# Is there a minimal model for the size dependence of a sphere's plasmon?

I am treating a spherical grain of a wiring metal, of radius $R$, as jellium in vacuum. With $d_\parallel=0$ and to first order in $1/R$, its multipole plasmons are supposed to obey

$$\omega^2=\omega_l^2\left[1-(l+1)\frac{d_\perp(\omega_l)}{R}\right],\qquad \omega_l^2=\frac{l}{2l+1}\,\omega_p^2, \tag{1}$$

where $\omega_p$ is the plasma frequency and $d_\perp$, $d_\parallel$ are Feibelman's surface parameters. Where does the factor $l+1$ come from? Can I check (1), the line width and the static polarisability by hand with a few modes? And what carries over to the time-dependent local-density approximation (TDLDA)?

## Answer

Two coordinates per multipole suffice: a surface charge and a surface dipole layer.

I use SI units, linear response without retardation, time dependence $e^{-i\omega t}$ and $l\ge1$. The length $d_\perp$ is the centroid of the induced charge at a flat surface, measured outward from the jellium edge. The condition $d_\parallel=0$ means that the surface carries no excess tangential current.

### The model

Let the interior be an undamped Drude fluid with no bulk charge. Its radial polarisation leaves a charge $\sigma P_l(\cos\theta)$ per area at $r=R$, with $P_l$ the Legendre polynomial. On the same surface put a sheet of radial oscillators with outward dipole moment $pP_l(\cos\theta)$ per area.

Across the surface the potential jumps by $p/\varepsilon_0$ and the radial field by $\sigma/\varepsilon_0$. Omitting the factor $P_l$, Laplace's equation gives

$$\varepsilon_0\phi_{\rm in}=\frac{\sigma R-(l+1)p}{2l+1}\left(\frac rR\right)^{l},\qquad \varepsilon_0\phi_{\rm out}=\frac{\sigma R+lp}{2l+1}\left(\frac Rr\right)^{l+1}.$$

The radial fields just inside and outside are therefore

$$\varepsilon_0E_{\rm in}=-\frac{l}{2l+1}\left[\sigma-(l+1)\frac pR\right],\qquad \varepsilon_0E_{\rm out}=\varepsilon_0E_{\rm in}+\sigma. \tag{2}$$

The fluid is driven by $E_{\rm in}$. Let the sheet be driven by $E_{\rm out}$, with an assumed frequency $\Omega$, friction $\gamma$ and coupling length $d_0>0$:

$$\ddot\sigma=\omega_p^2\,\varepsilon_0E_{\rm in},\qquad \ddot p+\gamma\dot p+\Omega^2p=\Omega^2d_0\,\varepsilon_0E_{\rm out}. \tag{3}$$

### Solution

The first equation of (3) implies $\varepsilon_0E_{\rm out}=(1-\omega^2/\omega_p^2)\sigma$. The second then gives the centroid, which is dipole moment over charge:

$$d_\perp(\omega)=\frac p\sigma=d_0\,\frac{\Omega^2\,(1-\omega^2/\omega_p^2)}{\Omega^2-\omega^2-i\gamma\omega}. \tag{4}$$

Both $R$ and $l$ have dropped out, so this is also the flat-surface value, with $d_\perp(0)=d_0$. The sheet moves radially, so $d_\parallel=0$.

Inserting $p=d_\perp\sigma$ into (2) and the first equation of (3) gives, without any expansion,

$$\omega^2=\omega_l^2\left[1-(l+1)\frac{d_\perp(\omega)}{R}\right]. \tag{5}$$

**Your factor $l+1$ comes from the interior field of the curved dipole layer.** For positive $d_\perp$ that field weakens the restoring field of $\sigma$.

With $g=(l+1)d_0/R$ and $S=\omega_l^2+\Omega^2[1-gl/(2l+1)]$, equations (4) and (5) combine to

$$\omega^4-S\omega^2+(1-g)\,\omega_l^2\Omega^2+i\gamma\omega(\omega^2-\omega_l^2)=0. \tag{6}$$

For $\gamma=0$ the roots are

$$\omega_\pm^2=\tfrac12\left[S\pm\sqrt{S^2-4(1-g)\,\omega_l^2\Omega^2}\right]. \tag{7}$$

The polynomial is negative at $\omega=\omega_l$, so they lie on either side of $\omega_l^2$. Both are positive for $g<1$, which I assume. For $\Omega>\omega_l$ the lower root is the plasmon, and its expansion is (1):

$$\omega_-^2=\omega_l^2\left[1-g\,\frac{\Omega^2(1-\omega_l^2/\omega_p^2)}{\Omega^2-\omega_l^2}\right]+O(g^2).$$

### Dipole shift, width and polarisability

For $l=1$, write $\omega_M=\omega_p/\sqrt3$ for the Mie frequency. A uniform field $E_0$ adds to both fields in (2) and leaves (4) unchanged. From $\phi_{\rm out}$, the dipole moment is $\frac{4\pi}{3}R^3(\sigma+p/R)$. Equating it to $4\pi\varepsilon_0\alpha E_0$ defines the polarisability,

$$\alpha(\omega)=R^3\,\frac{\omega_M^2\,(1+d_\perp/R)}{\omega_M^2\,(1-2d_\perp/R)-\omega^2}. \tag{8}$$

Write its plasmon pole as $\omega_M+\Delta-i\Gamma/2$, so that $\Gamma$ is the full width at half maximum of the pole's Lorentzian line. To first order in $1/R$,

$$\Delta=-\omega_M\frac{\operatorname{Re}d_\perp(\omega_M)}{R},\qquad \Gamma=2\omega_M\frac{\operatorname{Im}d_\perp(\omega_M)}{R}. \tag{9}$$

At zero frequency,

$$\alpha(0)=R^3\,\frac{1+d_0/R}{1-2d_0/R}=R^3+3R^2d_0+6Rd_0^2+\dots$$

This agrees with $(R+d_0)^3$ through first order. The next term of that cube is $3Rd_0^2$, so the two differ at second order.

### Numbers

Take a model metal with the assumed values $\hbar\omega_p$ = 15 eV, $\hbar\Omega$ = 12 eV, $\hbar\gamma$ = 2 eV and $d_0$ = 0.1 nm. Then $\hbar\omega_M$ = 8.66 eV, and $d_\perp(\omega_M)$ has real part 0.131 nm and imaginary part 0.0329 nm.

With the friction switched off, (7) puts the two dipole modes for $R$ = 1 nm at 7.52 eV and 12.4 eV. With friction, the plasmon root of (6) compares with (9) as follows:

| $R$ (nm) | $\hbar\Delta$ from (6), eV | $\hbar\Delta$ from (9), eV | $\hbar\Gamma$ from (6), eV | $\hbar\Gamma$ from (9), eV | $\alpha(0)/(R+d_0)^3$ |
|---|---|---|---|---|---|
| 1 | −1.12 | −1.13 | 0.381 | 0.569 | 1.0331 |
| 3 | −0.376 | −0.378 | 0.163 | 0.190 | 1.0034 |
| 10 | −0.113 | −0.113 | 0.0542 | 0.0569 | 1.0003 |

The model's line is redshifted. The first-order width exceeds that of the root by 49% at 1 nm and by 4.9% at 10 nm.

How small can the sphere be before the first-order formulas (9) fail? The plot compares their straight $1/R$ lines with the redshift $-\hbar\Delta$ and width $\hbar\Gamma$ of the dipole plasmon root of (6), for $\hbar\omega_p$ = 15 eV, $\hbar\Omega$ = 12 eV, $\hbar\gamma$ = 2 eV and $d_0$ = 0.1 nm. For these values the two shifts nearly coincide over the whole range, whereas the width of the root falls increasingly below its first-order line once $R$ is less than a few nanometres.

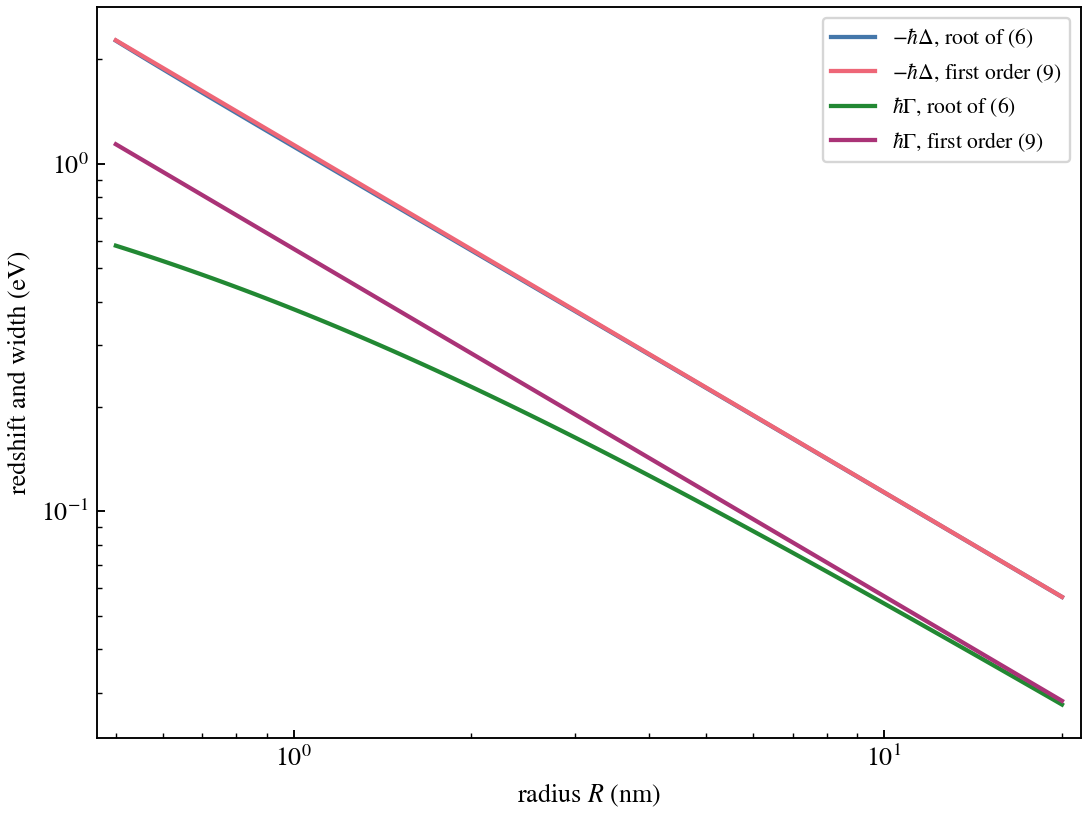

### The general statement

For a flat jellium surface treated in TDLDA, with induced charge density $\delta\rho$ and $z$ measured outward from the edge,

$$d_\perp(\omega)=\frac{\int z\,\delta\rho(z,\omega)\,dz}{\int\delta\rho(z,\omega)\,dz}.$$

Assume a Drude interior, $d_\parallel=0$, and $\delta\rho$ confined to a layer thin compared with $R/l$. To first order in its thickness, that layer is a charge sheet $\sigma$ plus a dipole sheet $p=d_\perp\sigma$. Without excess tangential current, $\sigma$ is fed by the radial current of the interior.

Thus (2) and the first equation of (3) hold to that order, and so do (5) and (8), with this centroid in place of (4). If also $(l+1)|d_\perp|\ll R$ and $d_\perp$ changes little between $\omega_l$ and the pole, then (1), (9) and $\alpha(0)=[R+d_\perp(0)]^3$ follow to first order in $1/R$.